# Squeeze-film flow between walls with unequal slip: limits and scaling

Two parallel walls a distance $h$ apart confine a Newtonian fluid of viscosity $\eta$. The slip lengths are $a$ at $z=0$ and $b$ at $z=h$. A pressure gradient $\partial p/\partial x=-G$ drives the flow. The premises are a gap much smaller than the plate width, negligible fluid inertia, walls without tangential motion, and the linear slip conditions

$$u(0)=a\,u'(0),\qquad u(h)=-b\,u'(h).$$

The flow factor $F$ is defined by the flux per unit breadth,

$$q=\int_0^h u\,dz=\frac{h^3}{12\eta}\,F\,G ,$$

so that $F=1$ when neither wall slips.

## 1. What dimensions fix

**Predict:** on how many variables can $F$ depend?

The flow equation $\eta u''=-G$ and the wall conditions are linear, so $q$ is proportional to $G/\eta$. The quantity $q\eta/G$ has the dimension of length cubed, and the available lengths are $h$, $a$ and $b$. Hence $F$ depends on two ratios,

$$\alpha=a/h,\qquad \beta=b/h .$$

Exchanging the walls leaves the flux unchanged, so $F(\alpha,\beta)=F(\beta,\alpha)$.

## 2. The function itself

Integrating twice and using the condition at $z=0$ gives $u=-Gz^2/(2\eta)+C(z+a)$. The condition at $z=h$ then fixes $C$:

$$C=\frac{G}{2\eta}\,\frac{h(h+2b)}{h+a+b}.$$

The flux is $-Gh^3/(6\eta)+C\,h(h+2a)/2$. Division by $Gh^3/(12\eta)$ gives

$$F=-2+\frac{3(h+2a)(h+2b)}{h(h+a+b)}=\frac{h^2+4h(a+b)+12ab}{h(h+a+b)} .$$

**Predict:** what happens if both slip lengths are replaced by their mean?

Use $4ab=(a+b)^2-(a-b)^2$ in the numerator. The result separates into a mean part and a mismatch part:

$$F=1+\frac{3(a+b)}{h}-\frac{3(a-b)^2}{h(h+a+b)} .$$

Equal walls give $F=1+6a/h$. For unequal walls the mean slip length overestimates the flow by the last term.

## 3. Both slip lengths small or both large

**Small slip, $\alpha,\beta\ll1$.** Expanding the mismatch term gives

$$F=1+3(\alpha+\beta)-3(\alpha-\beta)^2+\dots$$

The first correction contains the sum of the slip lengths. Their difference enters at second order.

**Predict:** what flow remains when both slip lengths greatly exceed the gap?

The velocity is then nearly uniform across the gap. The wall stresses $\eta u/a$ and $\eta u/b$ balance the driving force $Gh$ per unit wall area, so

$$q\to\frac{Gh^2}{\eta}\,\frac{ab}{a+b}.$$

Expanding $F$ for large $\alpha$ and $\beta$ at fixed ratio confirms this and supplies the next term:

$$F=\frac{12ab}{h(a+b)}+4-\frac{12ab}{(a+b)^2}+\dots$$

**The crossover.** Define an effective equal slip length $\ell$ by $F=1+6\ell/h$. Then

$$\ell=\frac{a+b}{2}-\frac{(a-b)^2}{2(h+a+b)} .$$

For a wide gap $\ell$ is the arithmetic mean of $a$ and $b$. For a narrow gap it is the harmonic mean, $2ab/(a+b)$. For unequal walls it lies halfway between the two at

$$h=a+b .$$

## 4. One slip length varied, the other held fixed

**Predict:** if $a$ grows without bound at fixed $b$, does the flow grow without bound too?

Write $1+2\alpha=2(1+\alpha+\beta)-(1+2\beta)$ in the first form of $F$. This gives

$$F=4+12\beta-\frac{3(1+2\beta)^2}{1+\alpha+\beta} .$$

The flow factor rises with $\alpha$ and saturates at $4+12\beta$. The two ends are:

- **Small $\alpha$:**
$$F=\frac{1+4\beta}{1+\beta}+3\left(\frac{1+2\beta}{1+\beta}\right)^2\alpha+\dots$$
- **Large $\alpha$:**
$$F=4+12\beta-\frac{3(1+2\beta)^2}{\alpha}+\dots$$

Half of the total rise has occurred when $1+\alpha+\beta=2(1+\beta)$, that is, at $a=h+b$. By symmetry, the same statements hold for $b$ after exchanging $a$ with $b$.

The initial slope in $\alpha$ is 3 when the other wall does not slip and tends to 12 when $\beta$ is large. Slip on the wall at $z=h$ therefore raises this initial slope, taken at $\alpha=0$, by a factor that tends to 4 for large $\beta$.

The limit $F=4$ for $b=0$ has a direct check. A stress-free wall acts as the midplane of a no-slip channel of height $2h$. Half of that channel's flux is proportional to $(2h)^3/2=4h^3$.

## 5. The gap varied

**Predict:** if $b\ll a$, how many regimes appear as the gap closes?

There are three:

| Gap | Leading flow factor |
|---|---|
| $h\gg a$ | $1$ |
| $b\ll h\ll a$ | $4$ |
| $h\ll b$ | $12b/h$ |

Inside the middle regime, the saturation formula of section 4 gives the leading correction from each side:

$$F=4+\frac{12b}{h}-\frac{3h}{a}+\dots$$

The two corrections cancel at $h=2\sqrt{ab}$. The full formula gives a stronger result:

$$F-4=\frac{3(4ab-h^2)}{h(h+a+b)} ,$$

so $F=4$ at $h=2\sqrt{ab}$ for any positive $a$ and $b$, whether or not a plateau exists. The narrow-gap asymptote $12b/h$ meets the plateau value at $h=3b$.

Compared with the curve for $b/a$ = 0.01, which only bends near $F=4$, the curve for $b/a$ = 1 × 10⁻⁴ has a broad plateau there before it rises at narrow gaps, and the curve for $b=0$ never leaves that level as the gap closes. The flow factor is plotted against $h/a$, with $b/a$ held fixed along each curve.

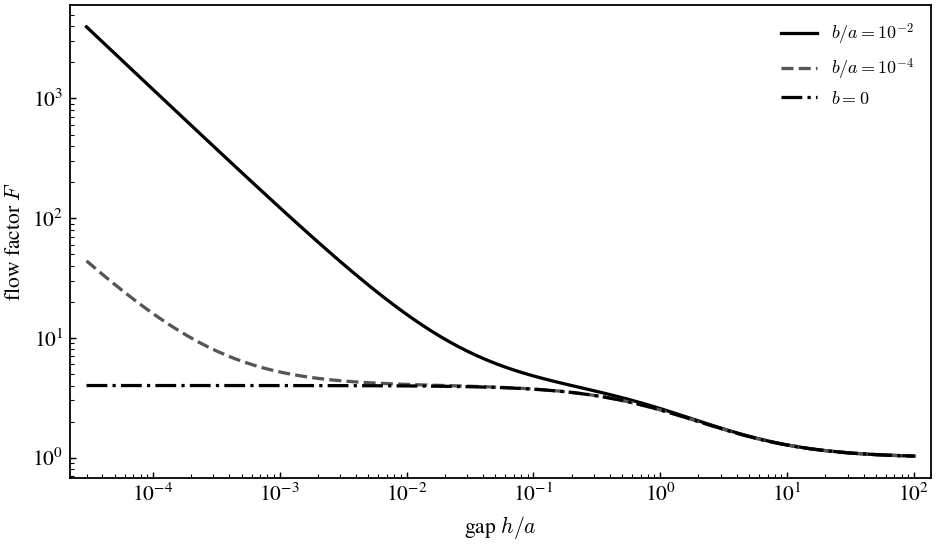

**The local exponent.** Let $K=h^3F/(12\eta)$ be the conductance and $n=d\ln K/d\ln h$. Differentiation gives

$$n=2+\frac{2h^2+4h(a+b)}{h^2+4h(a+b)+12ab}-\frac{h}{h+a+b} .$$

With slip on both walls, $n$ goes from 3 at wide gaps to 2 at narrow gaps. For equal walls, $n=3-6a/(h+6a)$, which passes $5/2$ at $h=6a$.

**Predict:** what is the exponent if $b=0$?

Both ends have $n=3$, because $F$ tends to the constants 1 and 4. Between them,

$$n=3-\frac{3ah}{(h+a)(h+4a)} .$$

The subtracted fraction equals $3a/(h+5a+4a^2/h)$ and is largest where $h+4a^2/h$ is smallest, at $h=2a$. There $n=8/3$ and $F=2$, the geometric mean of the two limiting flow factors.

## 6. From flow to damping

Consider a long strip of width $w$ moving normal to the facing wall, with ambient pressure at its edges. Let $p$ be the excess pressure and $\dot h$ the rate of change of the gap. If density changes are neglected, volume conservation reads $K\,\partial^2p/\partial x^2=\dot h$, and

$$p=\frac{\dot h}{2K}\left(x^2-\frac{w^2}{4}\right).$$

Integration over the width gives the force per unit length, $-c'\dot h$, with

$$c'=\frac{w^3}{12K}=\frac{\eta w^3}{h^3F} .$$

Slip thus divides the damping by $F$, and $c'$ varies locally as $h^{-n}$.

For an isothermal ideal gas at ambient pressure $p_0$ and small oscillations, compression adds $(h/p_0)\,\partial p/\partial t$ to $\dot h$ in the balance. At angular frequency $\omega$, the pressure at the strip's centre gives the amplitude ratio of these two terms:

$$\varepsilon=\frac{h\omega w^2}{8Kp_0}=\frac{3\eta\omega w^2}{2p_0h^2F} .$$

The damping formula is used under the premise $\varepsilon\ll1$.

## 7. A coated plate facing an oxide in nitrogen

The model represents a graphene-coated plate facing silicon dioxide. Nitrogen has molecular mass $m$ = 28 amu, temperature $T$ = 300 K and pressure $p_0$ = 100 kPa. Its viscosity is assumed to be 1.8 × 10⁻⁵ Pa s, independent of pressure. The mean free path is defined by

$$\lambda=\frac{\eta}{p_0}\sqrt{\frac{\pi k_BT}{2m}} ,$$

where $k_B$ is the Boltzmann constant. Maxwell's slip condition for isothermal walls gives

$$a=\frac{2-\sigma_a}{\sigma_a}\lambda,\qquad b=\frac{2-\sigma_b}{\sigma_b}\lambda .$$

The tangential accommodation coefficients are assumed: $\sigma_a$ = 0.5 for the coated face and $\sigma_b$ = 0.9 for the oxide face. The results below belong to this model.

They are $\lambda$ = 67.3 nm, $a$ = 202 nm and $b$ = 82.3 nm. For a strip of width 0.04 mm oscillating at 10000 Hz, three gaps give:

| $h$ (nm) | $\lambda/h$ | $F$ | $1+3(a+b)/h$ | $n$ | $c'$ (Pa s) | $\varepsilon$ |
|---|---|---|---|---|---|---|
| 1000 | 0.0673 | 1.82 | 1.85 | 2.56 | 0.633 | 0.0149 |
| 2000 | 0.0337 | 1.42 | 1.43 | 2.71 | 0.102 | 0.00479 |
| 5000 | 0.0135 | 1.17 | 1.17 | 2.86 | 0.00788 | 9.29 × 10⁻⁴ |

The compression ratio stays below 1/50 in all three rows.

**Predict:** do these gaps reach the narrow-gap regime?

Take $\lambda/h\le$ 0.1 as the assumed range for the slip model. The smallest admitted gap is then 673 nm. The mean-slip crossover lies at $a+b$ = 284 nm, and $F=4$ lies at $2\sqrt{ab}$ = 258 nm. Both are below the admitted range, so every admitted gap has $F<4$.

Lowering the pressure does not change this conclusion: $a$, $b$ and the smallest admitted gap all scale as $1/p_0$. A sufficiently small $\sigma_a$ brings the mean-slip crossover into the admitted range. Setting $a+b$ equal to the smallest admitted gap gives

$$\sigma_a=\frac{2}{1+h_{\min}/\lambda-b/\lambda},\qquad h_{\min}=\frac{\lambda}{\lambda/h|_{\max}} ,$$

which is 0.205 here. The crossover $h=a+b$ lies inside the admitted range for $\sigma_a$ below this value.

**Last prediction:** what is $F$ at a gap of 2000 nm if the pressure is halved at constant temperature?

Halving the pressure doubles $\lambda$, $a$ and $b$. The ratios $a/h$ and $b/h$ become those of the 1000 nm gap at the original pressure. The flow factor is therefore 1.82, equal to the value in the first row.